Hydrogen loss from a carbon mask by recombination and retrapping

Purpose and result

Ions crossing a hydrogenated amorphous carbon film release hydrogen atoms from their bonds. Some of these atoms pair to H₂ and leave the film, and the others bond again. This page derives the hydrogen density H as a function of the ion fluence Φ. For an initial density H₀ ≥ Hf the result is

H(Φ) = Hf / [1 + (Hf/H₀ − 1) exp(−sΦ)].

Here Hf is the residual density and s is a cross-section. Both are expressed below through the parameters of release, pairing and retrapping.

Conventions

H is the number of bonded hydrogen atoms per unit volume, taken after the events caused by one ion have ended and before the next ion arrives. Φ is the number of ions that have entered per unit area. The derivative dH/dΦ is negative when hydrogen is lost. Losses are counted in hydrogen atoms, so one escaping H₂ molecule counts as two.

Premises

P1. The film is a slab of fixed thickness d, and every ion crosses it. H is uniform in depth at the start, and the coefficients introduced below depend neither on depth nor on fluence.

P2. An ion crossing a layer of thickness dz releases σH dz hydrogen atoms on average. The coefficient σ is an area, the release cross-section.

P3. A fraction vH of the released atoms pairs to H₂. The coefficient v is a volume. The fraction is proportional to H because the number of released partners within reach of an atom is taken as proportional to H. Since it is a fraction, vH₀ ≤ 1 is required.

P4. Released atoms that do not pair bond again in the same layer.

P5. Broken bonds along the track can take hydrogen back from the H₂ molecules. Their capacity is p atoms per released atom, with 0 < p < 1. They are filled as far as the paired hydrogen suffices, before any molecule escapes. The remaining molecules all leave the film without further reaction.

P6. The events started by one ion end before another ion strikes the same place. The density averaged over the surface is used in place of the local density, and it is treated as a continuous function of Φ. No hydrogen enters from outside.

Step 1: what happens to one released atom

By P3, a released atom enters a molecule with probability vH. By P4, it bonds again without pairing with probability 1 − vH.

By P5, the number of atoms taken back from molecules, per released atom, is the smaller of the capacity p and the supply vH:

returned = min(p, vH).

The number that escapes, per released atom, is the supply minus the return:

escaping = vH − min(p, vH) = max(vH − p, 0).

For vH ≥ p the three outcomes add up to (1 − vH) + p + (vH − p) = 1, so each released atom is accounted for. For vH < p they add up to (1 − vH) + vH + 0 = 1. In that case all paired hydrogen is taken back.

Step 2: the balance per unit fluence

Consider a layer of area A and thickness dz. A fluence increment dΦ brings A dΦ ions. By P2 they release A dΦ · σH dz atoms. Multiplying by the escaping number of step 1 gives the loss:

atoms lost = A dΦ · σH dz · max(vH − p, 0).

The change in the hydrogen content of the layer is A dz dH, which equals minus this loss. Division by A dz dΦ gives

dH/dΦ = −σH max(vH − p, 0).   (1)

Because σ, v and p are the same at every depth, each layer obeys the same equation from the same initial value. An initially uniform density therefore stays uniform.

Step 3: the residue and the logistic form

The escape term in (1) vanishes when vH = p. This defines the residual density

Hf = p/v.   (2)

For H ≥ Hf, the maximum in (1) equals vH − p. Taking p out of the bracket gives

vH − p = p(vH/p − 1) = p(H/Hf − 1).

With the definition

s = σp   (3)

equation (1) becomes

dH/dΦ = −sH(H/Hf − 1),  H ≥ Hf.   (4)

Written out, the right-hand side is −σvH² + σpH. The first term is the hydrogen that enters molecules, and the second is the part of it that is taken back. The positive term is thus a return of hydrogen released by the same ion. It is no supply from outside.

For H₀ ≤ Hf, equation (1) gives dH/dΦ = 0, and the density stays at H₀. Equation (4) must not be continued into H < Hf, because it would there predict a gain of hydrogen, against P6.

Step 4: solution of the balance

Let H₀ > Hf. As long as H > Hf, H is positive and its reciprocal u = 1/H exists. The chain rule gives

du/dΦ = −(1/H²) dH/dΦ.

Inserting (4):

du/dΦ = (s/H)(H/Hf − 1) = s/Hf − su.

The nonlinear equation for H has become a linear one for u. Since 1/Hf is constant, it can be written as

d(u − 1/Hf)/dΦ = −s(u − 1/Hf).

Multiplication by exp(sΦ) and the product rule give

d/dΦ [(u − 1/Hf) exp(sΦ)] = 0.

The bracket therefore keeps its value at Φ = 0, which is 1/H₀ − 1/Hf. Hence

1/H = 1/Hf + (1/H₀ − 1/Hf) exp(−sΦ).   (5)

Multiplying (5) by Hf gives

Hf/H = 1 + (Hf/H₀ − 1) exp(−sΦ),

and inversion yields

H(Φ) = Hf / [1 + (Hf/H₀ − 1) exp(−sΦ)].   (6)

For H₀ = Hf, formula (6) gives the constant H = Hf, in agreement with (1). It therefore holds for all H₀ ≥ Hf that satisfy P3.

Step 5: the solution stays where it was derived

Step 4 used H > Hf, which has to be confirmed. Define C = 1 − Hf/H₀. For H₀ > Hf, C lies between 0 and 1. The denominator of (6) is

D = 1 − C exp(−sΦ).

At Φ = 0 it equals 1 − C = Hf/H₀. It rises with Φ and stays below 1 at every finite fluence. So H = Hf/D starts at H₀, falls steadily and stays above Hf at every finite fluence. The solution never leaves the range in which (4) applies. As Φ grows without bound, exp(−sΦ) tends to 0 and H tends to Hf.

Step 6: checks and consequences

Early loss. Setting H = H₀ in (4) and using (2) and (3) gives the initial slope

dH/dΦ at Φ = 0:  −σH₀(vH₀ − p).

Approach to the residue. Dividing (4) by H − Hf gives the relative rate at which the excess disappears:

−[1/(H − Hf)] dH/dΦ = sH/Hf = σvH.

This rate falls from σvH₀ at the start towards σvHf = s. The excess over the residue therefore decays fastest at the beginning, and its late decay is exponential with cross-section s.

No retrapping. Let p tend to 0 at fixed σ and v. Then Hf = p/v and s = σp both tend to 0. To first order in p, the denominator of (6) is

1 + [p/(vH₀) − 1](1 − σpΦ) = p[1/(vH₀) + σΦ] + terms of order p².

Dividing Hf = p/v by this expression, the factor p cancels, and the limit is

H = H₀/(1 + σvH₀Φ).   (7)

This is the solution of dH/dΦ = −σvH², the balance for pairing alone. It tends to 0 at large fluence, so in this model the finite residue comes from retrapping.

What a loss curve determines. Formula (6) contains σ, v and p through s = σp and Hf = p/v alone. Replacing σ by σ/c, v by cv and p by cp, with a positive number c, changes neither s nor Hf. A curve H(Φ) can therefore fix s and Hf, but it cannot fix the three parameters separately.

Fluence for a chosen density. Solving (5) for the exponential gives, for Hf < H ≤ H₀,

exp(−sΦ) = (1/Hf − 1/H)/(1/Hf − 1/H₀) = (1 − Hf/H)/(1 − Hf/H₀).

Taking the logarithm and changing the sign:

Φ = (1/s) ln[(1 − Hf/H₀)/(1 − Hf/H)].   (8)

For a remaining relative excess ε, defined by H = (1 + ε)Hf, the lower bracket is 1 − 1/(1 + ε) = ε/(1 + ε).

Escaped gas. The slab has lost d(H₀ − H) atoms per unit area. Each molecule carries two, so the number of escaped H₂ molecules per unit area is

Q = d(H₀ − H)/2.   (9)

Numerical illustration: a carbon hard mask under C ions

Take a model hard mask of hydrogenated amorphous carbon under 100 keV C ions, at a fluence of Φ = 5 × 10¹⁵ cm⁻². The material parameters are assumed, so the results belong to the model:

Assumed thickness: d = 100 nm
Assumed initial hydrogen density: H₀ = 4 × 10²² cm⁻³
Assumed release cross-section: σ = 5 × 10⁻¹⁵ cm²
Assumed pairing volume: v = 5 × 10⁻²⁴ cm³
Assumed retrapping capacity: p = 0.05

The initial pairing fraction is vH₀ = 0.200. It is below 1, as P3 requires, and above p, so hydrogen is lost.

An energy check comes first. The first ions each release σH₀d = 2000 atoms. With an assumed cost of 5 eV per release, this takes 10 keV, which is less than the energy of the ion. Since H falls with fluence, later ions release fewer atoms and also pass this check.

Equations (2) and (3) give

Hf = p/v = 1.00 × 10²² cm⁻³
s = σp = 2.50 × 10⁻¹⁶ cm²

The exponent is sΦ = 1.25, and (6) gives

H = 1.27 × 10²² cm⁻³.

The mask has thus kept 31.8 % of its hydrogen. By (9), it has released Q = 1.36 × 10¹⁷ H₂ molecules per cm².

Without retrapping, (7) would give 6.67 × 10²¹ cm⁻³ at the same fluence, which lies below Hf. At this fluence, retrapping thus raises the hydrogen content of the model by a factor of 1.91.

The hydrogen density H is plotted against the fluence Φ with retrapping (p = 0.05) and without it, for H₀ = 4 × 10²² cm⁻³, σ = 5 × 10⁻¹⁵ cm² and v = 5 × 10⁻²⁴ cm³ in both cases. With retrapping, the density levels off towards Hf, whereas without it the density falls through this value and continues to decrease.

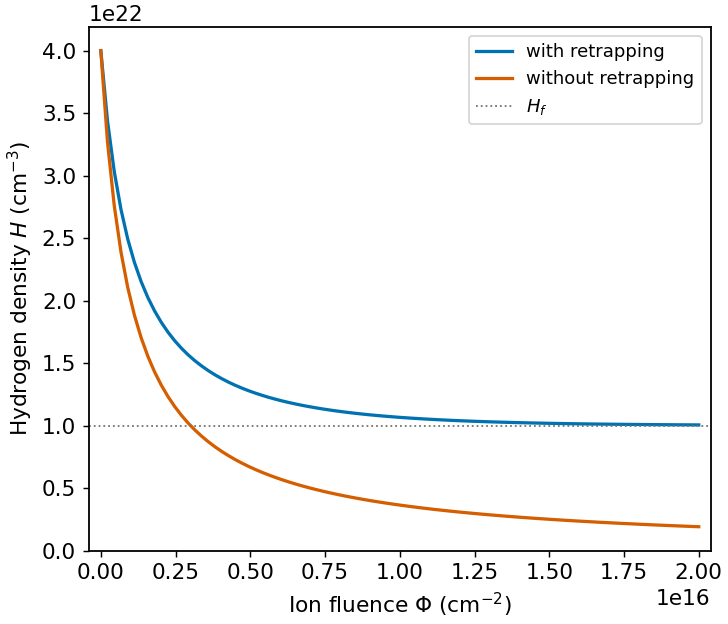

To bring the density down to 10 % above the residue, (8) requires a fluence of 8.44 × 10¹⁵ cm⁻².